Hot electrons in a graphene sheet can lose energy to a cold lattice in three ways. They can emit an acoustic phonon unaided, emit one while a defect takes up the recoil (a supercollision), or emit an optical phonon of 0.16 eV. The curves are model calculations for a chemical potential of 0.06 eV and a lattice at 10 K, with rough coupling strengths. The mean free path $l$ is set by random site energies on the atoms. Which process is A, which B, which C?

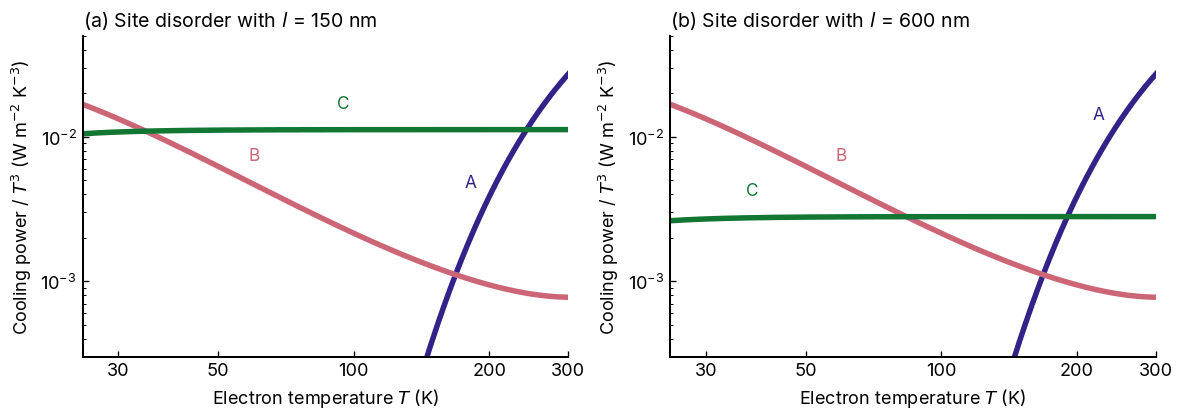

1. **One curve is flat.** The power has been divided by $T^3$, so C follows a cubic law. Supercollisions should do this: with the recoil taken care of, the typical phonon energy grows with $T$, and so does the range of phonons available. But pairs of bending phonons, left out here, would also give $T^3$, so flatness alone doesn't settle it.

2. **Only C moves between the panels.** Compare its two heights: the power scales as $1/l$, the rate of scattering from defects. That identifies the supercollisions. A and B ignore the disorder.

3. **B slopes down, then levels off.** Without a defect, an electron can give a phonon at most about twice its own momentum. In a cool gas that momentum barely changes with heating, so the power grows more slowly than $T^3$. B is unaided acoustic emission. Towards 300 K the electron energies spread widely; the more energetic electrons carry more momentum and can emit larger phonons, so B flattens.

4. **A climbs steeply.** Test it for an activation energy. Read about 0.004 at 200 K and 0.027 at 300 K, and restore the factor $T^3$: the power grows by $6.75\times1.5^3\approx23$. Setting this equal to $\exp[(E/k_B)(1/200-1/300)]$, with temperatures in kelvin, gives $E/k_B\approx1900$ K, or $E\approx0.16$ eV. That is the optical phonon's energy: each one carries off a lot, but few electrons can pay for it until the gas is hot.

5. **The top curve changes twice.** Follow the highest line from left to right: B, then C, then A. Each process leads somewhere, and the two crossings on C bound its territory. From (a) to (b) the left border rises by a factor of 2.4, while the right one falls by a factor of only 1.3. On these logarithmic axes, a lowered C meets shallow B far along, but steep A close by.

6. **The A–B crossing sets a limit.** It stays put while C sinks with cleaner samples. Read its height and compare it with C in (a): C must drop about tenfold to reach it. Since C scales as $1/l$, supercollisions lose their last stretch of leadership near $l\approx1.5$ µm.

7. **The disorder in (a) is extreme.** It takes site energies of about 0.8 eV (rms) on every atom, far too much for clean graphene. For this kind of disorder, a real sheet should therefore have a lower C and a narrower territory for it.